# Fermi occupations in an open and an isolated grain

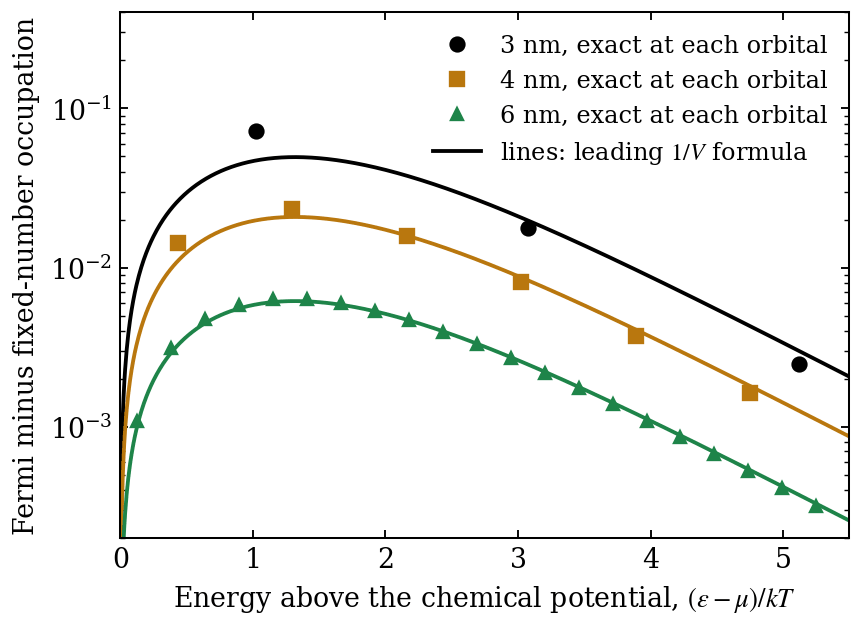

Let a small metal grain exchange non-interacting electrons freely with a reservoir, and its mean occupations are the Fermi function $f$ at any size. Isolate it, and the electron number $N$ is fixed. The figure shows what this removes from the orbitals above $\mu$, per spin state, for model silver grains at 50 K with evenly spaced, spin-degenerate levels and even $N$. Real grains have scattered spacings, which would move the individual points.

**What carries over.** The Boltzmann weights stay the same. The isolated grain is the open one with every configuration of the wrong $N$ discarded. A Fourier integral over an angle $t$ does the discarding, and the Fermi function remains its input. With $x=(\varepsilon-\mu)/kT$ and $v=f(1-f)$,

$$f-\langle n\rangle=v\tanh\frac{x}{2}\left\langle\frac{1-\cos t}{1-2v(1-\cos t)}\right\rangle .$$

The average runs over $0\le t\le\pi$ with weight $\prod_j\sqrt{1-2v_j(1-\cos t)}$, the product taken over all spin-orbitals.

**What changes.** The new quantity is $V=\sum_j v_j$, the number variance of the open grain. For large $V$ only small $t$ counts, and the average becomes $1/2V$. This gives the lines. Size then enters only as a prefactor, so on the logarithmic axis the three lines are one curve moved vertically, with all maxima at the same energy.

Each line peaks at $0.0481/V$. When $V$ is large, the open grain's fluctuations can therefore be read from the isolated grain's exact correction. The highest green symbols, near 0.0063, give $V\approx7.6$. The direct sum is 7.8, eight times the 0.97 of the 3 nm grain, like the volume. At 3 nm the reading fails: the highest black symbol, 0.072, would give 0.67.

Temperature works the same control. For a dense ladder of spacing $\delta$, $V\approx2kT/\delta$, and the whole calculation depends only on $\delta/kT$. Heating the 3 nm model grain to 400 K would therefore put its points on the green set.

**Where the shortcut fails.** The black symbols miss their line in both directions, and each direction exposes a different approximation.

- *Far above $\mu$*, $v$ is tiny and the denominator is practically 1. What remains is mainly the replacement of $1-\cos t$ by the larger $t^2/2$, so the line is too high. At the last black point the ratio of symbol to line is roughly $0.0025/0.0030\approx0.8$.
- *Near $\mu$*, $v$ approaches its maximum of 1/4 and the denominator falls well below 1. The leading formula ignores this, so the line is too low. The first black point stands about half as high again as its line.

The two errors must cancel somewhere between. Follow the orange squares from left to right to find the orbital where they do. There the leading formula is accurate although $V$ is only 2.3, so agreement at a single orbital is no evidence that the expansion has converged. A sound test needs one orbital near $\mu$ and one in the tail.